# Time-to-threshold pixel: what happens to the flux error when the threshold changes?

A low-light pixel starts each measurement empty at $t=0$ and reports the time $t$ at which its $N$-th photoelectron arrives. Its threshold is $N_0=$ 50 electrons.

**Question.** The threshold is moved to 10, 25, 100 or 200 electrons, with the light unchanged. In which direction does the relative error of the reported flux move, and by what factor? Which threshold would halve the error?

## Conventions and premises

- "Flux" means the mean rate $\lambda$ of photoelectrons in the pixel.
- Arrivals form a Poisson process with constant $\lambda$. Every counted electron is a photoelectron, and both the threshold and the clock are free of error.
- The flux estimate is $\hat\lambda=(N-1)/t$. Its numerator follows the threshold.
- "Relative error" means the standard deviation of $\hat\lambda$ divided by $\lambda$, written $r(N)$.

## The result to use

The $N$-th arrival falls between $t$ and $t+dt$ if $N-1$ electrons have arrived by $t$ and one more arrives in $dt$. The density of $t$ is therefore

$$f(t)=\frac{(\lambda t)^{N-1}e^{-\lambda t}}{(N-1)!}\,\lambda .$$

Integrating $1/t$ and $1/t^2$ with this density gives

$$\left\langle \frac1t\right\rangle=\frac{\lambda}{N-1}\quad(N>1),\qquad \left\langle \frac1{t^2}\right\rangle=\frac{\lambda^2}{(N-1)(N-2)}\quad(N>2).$$

The first average gives $\langle\hat\lambda\rangle=\lambda$, so the estimate is unbiased. With the second,

$$\frac{\operatorname{Var}\hat\lambda}{\lambda^2}=\frac{N-1}{N-2}-1=\frac{1}{N-2},\qquad r(N)=\frac{1}{\sqrt{N-2}}\quad(N>2).$$

The flux has cancelled. At the original threshold the relative error is 14.4 %.

## Prediction by reasoning

**Sign.** The time $t$ is a sum of $N$ independent waiting intervals. More intervals average out more of the randomness, so raising the threshold lowers the error and lowering the threshold raises it. The result agrees, since $1/\sqrt{N-2}$ falls as $N$ grows.

**Size.** Each interval has mean $1/\lambda$ and variance $1/\lambda^2$. Their sum has mean $N/\lambda$ and variance $N/\lambda^2$, hence a relative spread of $1/\sqrt N$. This suggests a first estimate for the change in error: a factor $\sqrt{N_0/N}$.

**Correction.** The result contains $N-2$ where the first estimate has $N$. The squares of the two factors differ by

$$\frac{N_0-2}{N-2}-\frac{N_0}{N}=\frac{2(N_0-N)}{N(N-2)} .$$

This is positive for $N<N_0$ and negative for $N>N_0$. Lowering the threshold therefore hurts more than the square-root estimate says, and raising it helps more.

## Calculation

The factor by which the error changes is

$$\frac{r(N)}{r(N_0)}=\sqrt{\frac{N_0-2}{N-2}} .$$

The last column gives the mean wait $\langle t\rangle=N/\lambda$ for an assumed flux of 500 electrons per second. The other columns do not depend on that assumption.

| Threshold $N$ | First estimate $\sqrt{N_0/N}$ | Calculated factor | Relative error (%) | Mean wait (ms) |
|---:|---:|---:|---:|---:|
| 10 | 2.24 | 2.45 | 35.4 | 20 |
| 25 | 1.41 | 1.44 | 20.9 | 50 |
| 50 (original) | 1 | 1 | 14.4 | 100 |
| 100 | 0.707 | 0.700 | 10.1 | 200 |
| 200 | 0.500 | 0.492 | 7.11 | 400 |

Both predictions hold in every changed row: the error moves against the threshold, and the calculated factor lies further from 1 than the first estimate.

The plot below shows the calculated factor and the first estimate against the new threshold $N$, with the original threshold fixed at 50 electrons. Both curves fall as $N$ grows and cross at $N=N_0$, where the factor is 1. The gap between them is widest at the smallest thresholds, where the square-root estimate clearly understates the increase in error.

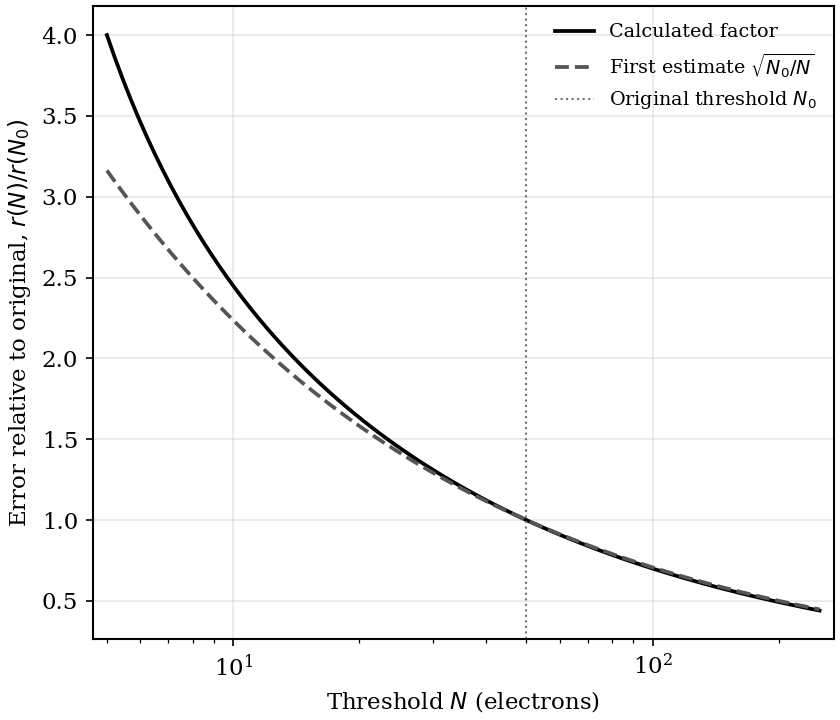

**Halving the error.** Setting $r(N)=r(N_0)/2$ gives

$$N-2=4(N_0-2),\qquad N=4N_0-6 .$$

The required threshold is 194 electrons, 6 fewer than four times the original. The mean wait grows by a factor of 3.88.

## Check the numerator

Suppose the threshold is lowered to 25 electrons but the readout still computes $(N_0-1)/t$. The average of $1/t$ then gives a mean reading of

$$\lambda\,\frac{N_0-1}{N-1},$$

which is 104 % too high. Averaging repeated readings does not remove this offset, because it is in the mean itself. Changing the numerator to $N-1$ does.

## Answer

Raising the threshold reduces the relative flux error, and lowering it increases the error, by the factor $\sqrt{(N_0-2)/(N-2)}$. Under the stated premises this factor is the same at every constant flux $\lambda>0$. The flux sets the mean wait, $N/\lambda$.